Magnon diffusion in a Pt/YIG film: thickness dependence and spin Seebeck–Peltier reciprocity

Student: I have two formulas for the spin current from a YIG film into Pt. One goes as tanh(t/2λ), the other as 1 − 1/cosh(t/λ). They can't both be right.

Lecturer: They are two limits of one formula. Let's fix the premises first. The film fills 0 < z < t, with the substrate at z = 0 and Pt at z = t. Everything varies along z alone, and a prime means d/dz. The magnetization M lies in the plane, parallel to the applied field. Magnons and lattice share one temperature T(z). The magnon chemical potential μ is an energy, zero in equilibrium. The magnon current j_m counts magnons per area and time, positive toward Pt, and each magnon carries spin of magnitude ħ. In linear response, with constant coefficients,

j_m = −σμ′ − LT′.

Student: Magnons aren't conserved, though.

Lecturer: So the continuity equation has a loss term. To first order the loss per volume is Γμ with Γ > 0, and in steady state j_m′ = −Γμ. Impose a uniform gradient T′ = G. Then T″ = 0, hence σμ″ = Γμ, or

μ″ = μ/λ², with λ = √(σ/Γ).

Student: And the boundaries?

Lecturer: No magnons enter the substrate: j_m(0) = 0. At the Pt contact, j_m(t) = g[μ(t) − μ_s], where μ_s is the spin accumulation in Pt, expressed as energy per magnon created. I assume that a temperature step at the contact drives no spin current, and that a spin current through it carries no heat at equal temperatures. For the Seebeck case Pt holds μ_s = 0.

Write x = t/λ, C = cosh x, S = sinh x and r = gλ/σ. The general solution is μ = A cosh(z/λ) + B sinh(z/λ). The condition at z = 0 reads −σB/λ − LG = 0, so B = −λLG/σ. At z = t,

−(σ/λ)(AS + BC) − LG = g(AC + BS).

Insert B and multiply by λ/σ:

A(rC + S) = (λLG/σ)(C − 1 + rS).

Student: You still need the current, not A.

Lecturer: Put A and B into j_m(t) = g(AC + BS):

j_m(t) = LG r [C(C − 1 + rS) − S(rC + S)]/(rC + S).

The terms with rSC cancel, and C² − S² = 1 leaves 1 − C in the bracket. Therefore

j_m(t) = −LG F(x, r), with F(x, r) = r(C − 1)/(rC + S).

Student: Where are my two formulas?

Lecturer: Take the reciprocal and use (C − 1)/S = tanh(x/2):

1/F = 1/(1 − 1/cosh x) + 1/(r tanh(x/2)).

The two terms add like resistances in series. For r → ∞ the contact pins μ(t) to zero, a spin sink, and F → 1 − 1/cosh x. For r → 0 at fixed x the contact is opaque, and F → r tanh(x/2). Both terms are positive, so at finite r and x the value of F lies below both laws.

Student: Then for a thin film with an opaque contact the signal is linear in t.

Lecturer: Check what "opaque" requires. The second term must dominate, which means r ≪ tanh x. At fixed r, thinning the film eventually breaks that condition. Expanding the full F for x → 0 gives F → x²/2. The linear law F ≈ rx/2 needs r ≪ x ≪ 1. For x → ∞ the series formula gives 1/F → 1 + 1/r, so F → r/(1 + r).

The plot below shows F against x at fixed r = 0.01, together with your two formulas. Well to the left of x = r the full result follows the spin-sink law, even though r is small, and well to the right it follows the opaque-contact law, first linear in x and then flat. Near x = r it passes from one to the other and lies clearly below both.

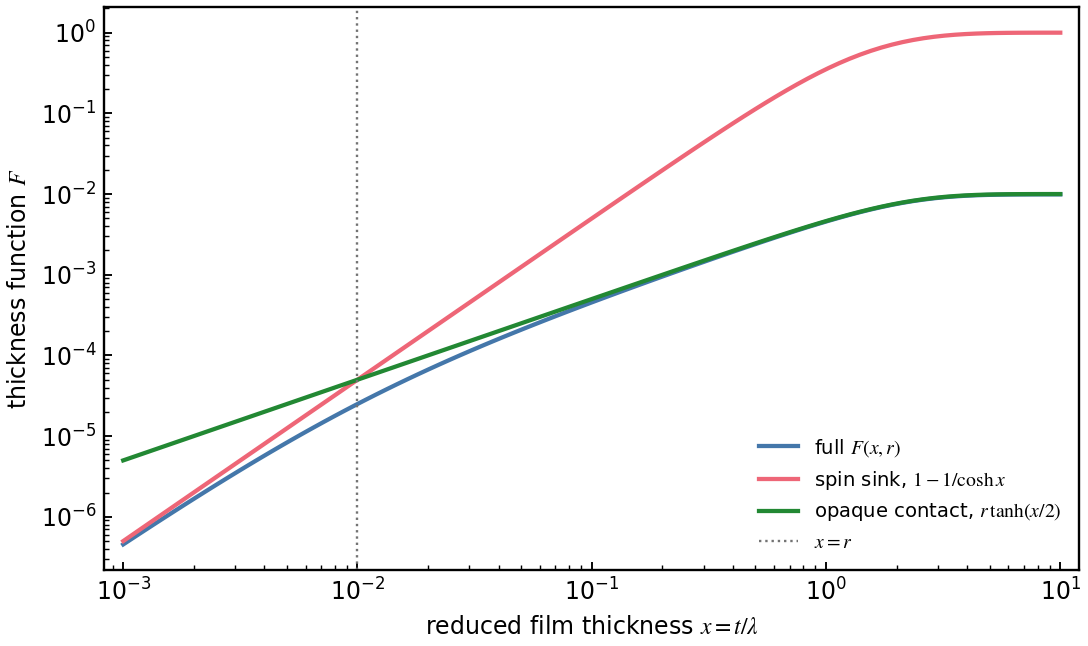

Student: Fine. Now the Peltier effect. People say "by Onsager" and write down a coefficient. I want to see which currents and forces are meant.

Lecturer: Let u, s and n be the energy, entropy and magnon densities of the film, lattice included, with T ds = du − μ dn. Let j_u be the energy current and define the heat current q = j_u − μj_m. Energy conservation gives ∂u/∂t = −j_u′, with t here denoting time, and magnon balance gives ∂n/∂t = −j_m′ − Γμ. Hence

∂s/∂t = (−j_u′ + μj_m′ + Γμ²)/T = −(q/T)′ − qT′/T² − j_mμ′/T + Γμ²/T.

The first term is minus the divergence of the entropy current q/T. The next two pair j_m with the force X₁ = −μ′/T, and q with the force X₂ = −T′/T².

Write q = −Nμ′ − κT′ with N unknown. In terms of the forces,

j_m = σT X₁ + LT² X₂,
q = NT X₁ + κT² X₂.

Student: And reciprocity sets NT = LT²? The film is magnetic. Onsager relates the coefficient at M to the other one at −M.

Lecturer: Right, so we need one more step. Energy and magnon number are both even under time reversal, so the Onsager–Casimir relation has no extra sign: the cross coefficient at M equals its partner with M and field reversed. Now rotate by π about the in-plane axis normal to M. This reverses M, the field and z. Currents and forces along z all change sign, so their ratios do not. I assume that the film material is otherwise unchanged by this rotation. Then each coefficient has the same value at M and −M, and N = TL:

q = −TLμ′ − κT′.

At uniform temperature j_m = −σμ′, so

q/j_m = TL/σ.

That is the Peltier heat per magnon.

Student: "At uniform temperature." But lock-in thermography looks for a temperature change. You can't hold T uniform and then measure its variation.

Lecturer: Then we use the condition that the device imposes. The charge current in Pt alternates between +J and −J as a square wave. I take μ_s proportional to the current through the spin Hall effect, so it alternates between +μ_s and −μ_s. Joule heating goes as J² and is the same on both plateaus. We want the part of the temperature that is odd in J.

The premises are these: the modulation is slow enough for a steady state on each plateau, the top of Pt is thermally insulated, the bottom of the substrate is held at T, and no other source of heat odd in J exists. Energy conservation makes q + μj_m uniform. The product μj_m is of second order, so to first order q is uniform. The insulated top sets its odd part to zero:

T′ = −(TL/κ)μ′.

No odd heat flows in the Pt or the substrate either. The Pt is therefore at T(t), and the lower face of the film stays at the base temperature.

Student: But that T′ feeds back into the magnon current. Your σ and λ are no longer the right ones.

Lecturer: They change in a definite way. Insert T′ into the first law:

j_m = −σ*μ′, with σ* = σ(1 − ζ) and ζ = TL²/(σκ).

The continuity equation then gives μ″ = μ/λ*², with λ* = λ√(1 − ζ).

Student: What if ζ exceeds one?

Lecturer: The transport part of the entropy production is (σμ′² + 2Lμ′T′ + κT′²/T)/T. I require it to be positive for every nonzero pair of gradients. That means σ > 0 and σκ/T > L², which is ζ < 1.

Now solve. The condition j_m(0) = 0 removes the sinh term, so μ = A cosh(z/λ*). Let x* = t/λ*, C* = cosh x*, S* = sinh x* and r* = gλ*/σ* = r/√(1 − ζ). At the contact,

−(σ*/λ*)AS* = g(AC* − μ_s), so A = r*μ_s/(r*C* + S*).

The difference across the film is μ(t) − μ(0) = A(C* − 1) = μ_s F*, with F* = F(x*, r*). Integrating T′ gives

ΔT = T(t) − T(0) = −(TL/κ) μ_s F*.

Student: The same function of thickness as in the Seebeck case. Is that a coincidence?

Lecturer: Run the film backwards and see. Hold μ_s = 0 and send a uniform heat current Q toward Pt. From q = Q we get T′ = −(Q + TLμ′)/κ, and then

j_m = −σ*μ′ + LQ/κ.

This is the first problem with σ, λ and −LG replaced by σ*, λ* and LQ/κ. Its solution carries over:

j_m(t) = (LQ/κ) F*.

Compare the two responses:

ΔT/μ_s = −T j_m(t)/Q.

The left side belongs to the Peltier experiment, the right side to the Seebeck experiment. The thickness function is common to both because the heat condition is the same kind in both: q is prescribed, not T′.

Student: Put numbers in.

Lecturer: Take a film of t = 500 nm at T = 300 K. The coefficients are assumed parameters of a model Pt/YIG device:

λ = 1000 nm
σ = 10⁴³ J⁻¹ m⁻¹ s⁻¹
g = 2 × 10⁴⁹ J⁻¹ m⁻² s⁻¹
L/σ = 0.01 meV/K
κ = 8 W/(m K)
μ_s = 0.01 meV on the positive plateau

The Peltier heat per magnon at uniform temperature is TL/σ = 3.00 meV. The contact parameter is r = 2.00, and the feedback parameter is ζ = 9.63 × 10⁻⁴. With the starred quantities,

F* = 0.0920, and ΔT = −8.86 × 10⁻⁵ K.

Student: Negative, so Pt cools on the positive plateau.

Lecturer: Yes. With μ_s > 0 Pt injects magnons downward, and for L > 0 they carry heat with them. On the other plateau Pt warms by the same amount. A square wave of height |ΔT| has a first harmonic of amplitude (4/π)|ΔT|, so the lock-in amplitude is 1.13 × 10⁻⁴ K.

Student: And for a very thick film?

Lecturer: Then F* → r*/(1 + r*) and ΔT → −6.42 × 10⁻⁴ K.

Student: What does the thermography tell me about the Seebeck experiment on the 500 nm film?

Lecturer: Reciprocity gives j_m(t)/Q = −ΔT/(Tμ_s) = 1.84 × 10¹⁷ magnons delivered to Pt per joule of heat crossing the film. These values belong to the assumed model parameters.